# Series start of the radial Dirac functions for a potential finite at the origin

**Lecturer:** The behaviour of a stationary Dirac state at the centre of a central field follows from three premises. First, a particle of mass $m$ obeys the one-particle Dirac equation with a real potential energy $V(r)$ and a real total energy $W$, which includes the rest energy $mc^2$. Second, $V$ has a finite value $V_0$ at the origin and a power series $V=V_0+V_1r+V_2r^2+\dots$ that converges near it. Third, the wave function is square integrable near the origin. In the standard representation the upper and lower two-spinors $\varphi$ and $\chi$ of the state $\psi$ satisfy

$$c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=(W-V-mc^2)\varphi,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi=(W-V+mc^2)\chi, \tag{1}$$

where $\boldsymbol\sigma$ denotes the Pauli matrices and $\mathbf p=-i\hbar\nabla$.

**Student:** The relative sign of two radial functions depends on the phases of the angular functions. A ratio of components has no definite sign until you fix them.

**Lecturer:** We write

$$\varphi=\frac{P(r)}{r}\,\Omega_{\kappa\mu},\qquad \chi=\frac{iQ(r)}{r}\,\Omega_{-\kappa\mu}.$$

The spinor spherical harmonics $\Omega_{\kappa\mu}$ are normalised on the unit sphere, and $\kappa$ is a nonzero integer. With $k=|\kappa|$, the total angular momentum is $j=k-\tfrac12$ and its projection is $\mu$. The orbital number of $\Omega_{\kappa\mu}$ is $l=k-1$ for $\kappa<0$ and $l=k$ for $\kappa>0$. States are named after the upper component, so $\kappa=-1$ is $s_{1/2}$ and $\kappa=+1$ is $p_{1/2}$. With $\mathbf L=\mathbf r\times\mathbf p$, the sign of $\kappa$ and the phases are fixed by

$$\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa\mu}=-\hbar(\kappa+1)\Omega_{\kappa\mu},\qquad \boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}.$$

The product rule for Pauli matrices gives $\boldsymbol\sigma\cdot\mathbf p=(\boldsymbol\sigma\cdot\hat{\mathbf r})(-i\hbar\,\partial_r+i\boldsymbol\sigma\cdot\mathbf L/r)$, and therefore

$$\boldsymbol\sigma\cdot\mathbf p\left(\frac Pr\,\Omega_{\kappa\mu}\right)=\frac{i\hbar}{r}\left(P'+\frac\kappa rP\right)\Omega_{-\kappa\mu}.$$

The same relation holds with $Q$ and $-\kappa$ in place of $P$ and $\kappa$. Inserting both in (1) and cancelling the angular functions leaves

$$P'=-\frac\kappa rP+AQ,\qquad Q'=\frac\kappa rQ-BP, \tag{2}$$

$$A(r)=\frac{W-V+mc^2}{\hbar c},\qquad B(r)=\frac{W-V-mc^2}{\hbar c}.$$

The coefficients are real, so we take $P$ and $Q$ real. The third premise says that $\int(P^2+Q^2)\,dr$ converges at $r=0$.

## The exponent and the recursion

**Student:** The potential is finite, but (2) still contains $\kappa/r$. You cannot prescribe two arbitrary values at $r=0$ and integrate outward.

**Lecturer:** That term calls for a Frobenius series with an undetermined exponent $\nu$:

$$P=r^\nu\sum_{n\ge0}P_nr^n,\qquad Q=r^\nu\sum_{n\ge0}Q_nr^n,$$

where $P_0$ and $Q_0$ are not both zero. The common factor does not force equal leading powers, because one of them may vanish. By the second premise, $A=\sum_i A_ir^i$ and $B=\sum_i B_ir^i$, with

$$A_0=\frac{W-V_0+mc^2}{\hbar c},\qquad B_0=\frac{W-V_0-mc^2}{\hbar c}.$$

Equating the coefficients of $r^{\nu+n-1}$ in (2) gives

$$(\nu+n+\kappa)P_n=\sum_{i=0}^{n-1}A_iQ_{n-1-i},\qquad (\nu+n-\kappa)Q_n=-\sum_{i=0}^{n-1}B_iP_{n-1-i}. \tag{3}$$

For $n=0$ the sums are empty, so

$$(\nu+\kappa)P_0=0,\qquad(\nu-\kappa)Q_0=0.$$

Since $\kappa\ne0$, either $\nu=-\kappa$ and $Q_0=0$, or $\nu=\kappa$ and $P_0=0$. The exponents are $\pm k$.

**Student:** The potential has dropped out of the exponent. Why should the strength of the attraction not matter?

**Lecturer:** A bounded $A$ or $B$ enters (2) one power of $r$ higher than $\kappa/r$ does, so it cannot contribute at the lowest order. For a point-charge potential $V=-z\hbar c/r$ of dimensionless strength $z$, both $A$ and $B$ contain $z/r$. The lowest-order equations are then $(\nu+\kappa)P_0=zQ_0$ and $(\nu-\kappa)Q_0=-zP_0$, whose determinant vanishes at $\nu^2=\kappa^2-z^2$. The integer exponents thus come from the absence of a $1/r$ term in $V$.

Now take $\nu=k$. The factors on the left of (3) are $n$ and $n+2k$, in an order set by the sign of $\kappa$. Neither vanishes for $n\ge1$, so one leading coefficient determines all the others.

For $\kappa=-k$ we have $Q_0=0$ and $P_0\neq0$. At $n=1$, (3) reads

$$P_1=A_0Q_0=0,\qquad(2k+1)Q_1=-B_0P_0.$$

Dividing the two series gives, **for $\kappa<0$**,

$$P=P_0r^{|\kappa|}\left[1+O(r^2)\right],\qquad \frac QP=-\frac{(W-V_0-mc^2)\,r}{\hbar c\,(2|\kappa|+1)}+O(r^2). \tag{4}$$

For $\kappa=k$ we have $P_0=0$ and $Q_0\ne0$. At $n=1$, (3) reads

$$(2k+1)P_1=A_0Q_0,\qquad Q_1=-B_0P_0=0.$$

Hence, **for $\kappa>0$**,

$$Q=Q_0r^{\kappa}\left[1+O(r^2)\right],\qquad \frac PQ=\frac{(W-V_0+mc^2)\,r}{\hbar c\,(2\kappa+1)}+O(r^2). \tag{5}$$

The two cases are connected by the substitution

$$(P,\,Q,\,\kappa,\,A,\,B)\to(Q,\,P,\,-\kappa,\,-B,\,-A), \tag{6}$$

which exchanges the two equations (2) and turns (4) into (5).

## Convergence and uniqueness

**Student:** You have not shown that the series converges. Also, $V_0+\text{const}\times\sqrt r$ is finite at the origin and has no power series there.

**Lecturer:** One argument answers both objections. Suppose merely that $V$ is continuous on $0\le r\le r_0$, so that $|A|$ and $|B|$ have a common bound $M$. By (6) it suffices to treat $\kappa=-k$. With $P=P_0r^ku$ and $Q=P_0r^kw$, equations (2) become $u'=Aw$ and $(r^{2k}w)'=-r^{2k}Bu$. Integrating from the origin with $u(0)=1$ and $w(0)=0$ gives

$$u(r)=1+\int_0^rA(t)w(t)\,dt,\qquad w(r)=-\int_0^r\left(\frac tr\right)^{2k}B(t)u(t)\,dt. \tag{7}$$

Iterate, starting from $u=1$, $w=0$. Because $(t/r)^{2k}\le1$, induction bounds the $n$th correction by $(Mr)^n/n!$, so the iteration converges uniformly to a continuous solution. For this solution $w=O(r)$ and $u=1+O(r^2)$. Substituting $t=r\tau$ in the second integral gives

$$\frac{w(r)}r=-\int_0^1\tau^{2k}B(r\tau)\,u(r\tau)\,d\tau\;\longrightarrow\;-\frac{B_0}{2k+1}\qquad(r\to0).$$

The leading terms of (4) and (5) therefore hold for every continuous $V$, with the remainder of the ratios weakened to $o(r)$.

If $V$ has a power series, run the same iteration along rays in a closed complex disc inside its circle of convergence. Each iterate is analytic, and by Weierstrass's theorem so is the uniform limit. Its Taylor coefficients obey (3), so the series converges inside that circle.

**Student:** You also dropped $\nu=-k$. The exponents differ by an integer, so the second solution may contain a logarithm, which your ansatz would miss.

**Lecturer:** We can exclude it without knowing its form. Let $(P,Q)$ be the solution just built and $(\tilde P,\tilde Q)$ an independent one with the same $W$ and $\kappa$. Differentiate $D=P\tilde Q-Q\tilde P$ and use (2): the terms in $\kappa/r$, in $A$ and in $B$ cancel in pairs. So $D$ is constant, and independence makes it nonzero. The Cauchy–Schwarz inequality gives

$$\tilde P^2+\tilde Q^2\ge\frac{D^2}{P^2+Q^2}\ge\frac{C}{r^{2k}}$$

near the origin, with a constant $C>0$, because $P^2+Q^2=O(r^{2k})$. Since $2k\ge2$, the integral of the left side diverges at $r=0$, against the third premise. Every admissible solution is thus a multiple of the one built from $\nu=k$.

## Density at the origin

**Student:** By (5), $Q$ exceeds $P$ near the origin when $\kappa>0$. How can the lower component dominate?

**Lecturer:** Each component starts with the power $r^{l+1}$ of its own orbital number, provided $A_0$ and $B_0$ are nonzero. For $\kappa<0$ the upper component has $l=k-1$ and the lower has $l=k$, which gives $r^k$ and $r^{k+1}$. For $\kappa>0$ the two orbital numbers are exchanged. The component with the smaller orbital number dominates as $r\to0$.

The probability density $\psi^\dagger\psi$, averaged over directions, is

$$\rho(r)=\frac{P^2+Q^2}{4\pi r^2}=\frac{N^2}{4\pi}\,r^{2k-2}\left[1+O(r^2)\right], \tag{8}$$

where $N=P_0$ for $\kappa<0$ and $N=Q_0$ for $\kappa>0$. A nonzero state has $N\ne0$, by the uniqueness just proved. For $k\ge2$ the density vanishes at the origin, and for $k=1$ it does not:

$$\rho(0)=\frac{P_0^2}{4\pi}\quad(s_{1/2}),\qquad\rho(0)=\frac{Q_0^2}{4\pi}\quad(p_{1/2}).$$

So only $s_{1/2}$ states, through $P$, and $p_{1/2}$ states, through $Q$, have density at $r=0$. In both cases the surviving component carries $\Omega_{-1\,\mu}$, which has $l=0$, so the limit is independent of direction.

**Student:** A Schrödinger $p$ function vanishes at the origin. Your $p_{1/2}$ density has to disappear in the nonrelativistic limit.

**Lecturer:** For $p_{1/2}$ the upper function starts as $P_1r^2$, and (5) gives $Q_0=3P_1/A_0$ when $A_0\ne0$. Therefore $\rho(0)=9P_1^2/(4\pi A_0^2)$. Let $c\to\infty$ with $P_1$ and $W-V_0-mc^2$ fixed. Then $A_0$ grows as $2mc/\hbar$, and $\rho(0)$ falls to zero as $1/c^2$.

## Hydrogen-like bismuth with a uniformly charged nucleus

**Student:** Equations (4) and (5) are limits at $r\to0$. How far are they from the full ratios at the surface of a nucleus?

**Lecturer:** Take an electron bound to a fixed, uniformly charged sphere of charge $Ze$ and radius $R$. Put $z=Z\alpha$, with $\alpha$ the fine-structure constant, and $x=r/R$. Gauss's law gives $dV/dr=z\hbar c\,r/R^3$ inside, and $V(R)=-z\hbar c/R$ when $V$ vanishes at infinity. Integrating inward,

$$V=-\frac{z\hbar c}{2R}\,(3-x^2)\quad(x\le1),\qquad V_0=-\frac{3z\hbar c}{2R}.$$

With $a=RA_0$ and $b=RB_0$ we have $RA=a-zx^2/2$ and $RB=b-zx^2/2$. These are polynomials, so the series converges throughout the nucleus. They are also even in $x$, so (3) couples even coefficients of one function to odd coefficients of the other. For $\kappa=-1$, up to a common factor,

$$P=x\,(1+c_2x^2+c_4x^4+\dots),\qquad Q=x\,(c_1x+c_3x^3+\dots),$$

and (3) becomes, for $n\ge1$,

$$n\,c_n=a\,c_{n-1}-\frac z2c_{n-3}\quad(n\text{ even}),\qquad(n+2)\,c_n=-b\,c_{n-1}+\frac z2c_{n-3}\quad(n\text{ odd}), \tag{9}$$

with $c_0=1$ and coefficients of negative index equal to zero. The first three are $c_1=-b/3$, $c_2=-ab/6$ and $c_3=ab^2/30+z/10$. Division gives $Q/P=c_1x+(c_3-c_1c_2)x^3+\dots$, that is,

$$\frac QP=-\frac b3\,x+\left(\frac z{10}-\frac{ab^2}{45}\right)x^3+O(x^5)\qquad(s_{1/2}). \tag{10}$$

For $\kappa=+1$, substitution (6) exchanges $P$ with $Q$ and replaces $(a,b,z)$ by $(-b,-a,-z)$ in (9) and (10):

$$\frac PQ=\frac a3\,x-\left(\frac z{10}-\frac{a^2b}{45}\right)x^3+O(x^5)\qquad(p_{1/2}). \tag{11}$$

For bismuth, $Z$ = 83 and $z$ = 0.606. We assume a model radius $R$ = 7 fm, which gives $V_0$ = −25.6 MeV, against $mc^2$ = 0.511 MeV.

**Student:** You still need $W$, and nothing at the origin has quantised it.

**Lecturer:** The series exists for every $W$, and an eigenvalue is selected by requiring decay at infinity as well. Here we assume as trial energies the point-nucleus Dirac levels, valid for $z<1$. With $\gamma=\sqrt{1-z^2}$, they are $W=mc^2\gamma$ for $1s_{1/2}$ and $W=mc^2\sqrt{(1+\gamma)/2}$ for $2p_{1/2}$. A shift $\delta W$ changes either leading ratio at the surface by $R\,\delta W/(3\hbar c)$ in magnitude, which is 1.18 × 10⁻⁵ for a shift of 1 keV.

The table gives the model's values at these energies. The ratio listed is $Q/P$ for $1s_{1/2}$ and $P/Q$ for $2p_{1/2}$, taken at $r=R$. By (8), $\rho(R)/\rho(0)$ is the square of the sum of the even coefficients plus the square of the sum of the odd ones.

| Quantity | $1s_{1/2}$ | $2p_{1/2}$ |
|---|---|---|
| $W/mc^2$ | 0.796 | 0.948 |
| $a$ | 0.941 | 0.944 |
| $b$ | 0.905 | 0.908 |
| Ratio from the leading term, (4) or (5) | −0.302 | 0.315 |
| Ratio through $x^3$, (10) or (11) | −0.258 | 0.272 |
| Ratio from the series through $n=11$ | −0.251 | 0.265 |
| $\rho(R)/\rho(0)$ from the series through $n=11$ | 0.853 | 0.858 |

At the surface the leading term exceeds the summed ratio in magnitude by 20 percent for $1s_{1/2}$ and by 19 percent for $2p_{1/2}$. Including the cubic term lowers these excesses to 2.7 and 2.6 percent. In the $2p_{1/2}$ solution the lower component, which carries the whole density at the centre, is still the larger one at the nuclear surface, by a factor of 3.77.

The ratio of the smaller to the larger radial function, $Q/P$ for $1s_{1/2}$ (negative) and $P/Q$ for $2p_{1/2}$ (positive), is plotted against $x=r/R$ for $Z$ = 83 and $R$ = 7 fm at the two trial energies. Near the centre the series through $n=11$ follows the straight lines (4) and (5), and farther out it falls below them in magnitude. The cubic forms (10) and (11) reproduce most of this bending and depart from the series only slightly, near the surface.

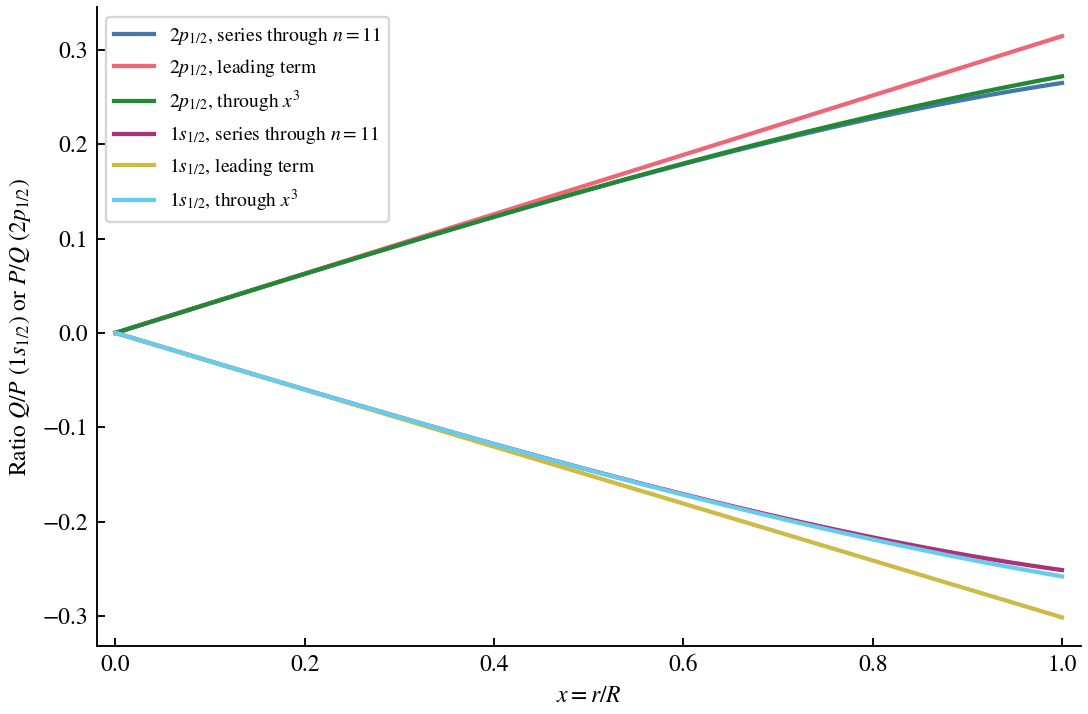

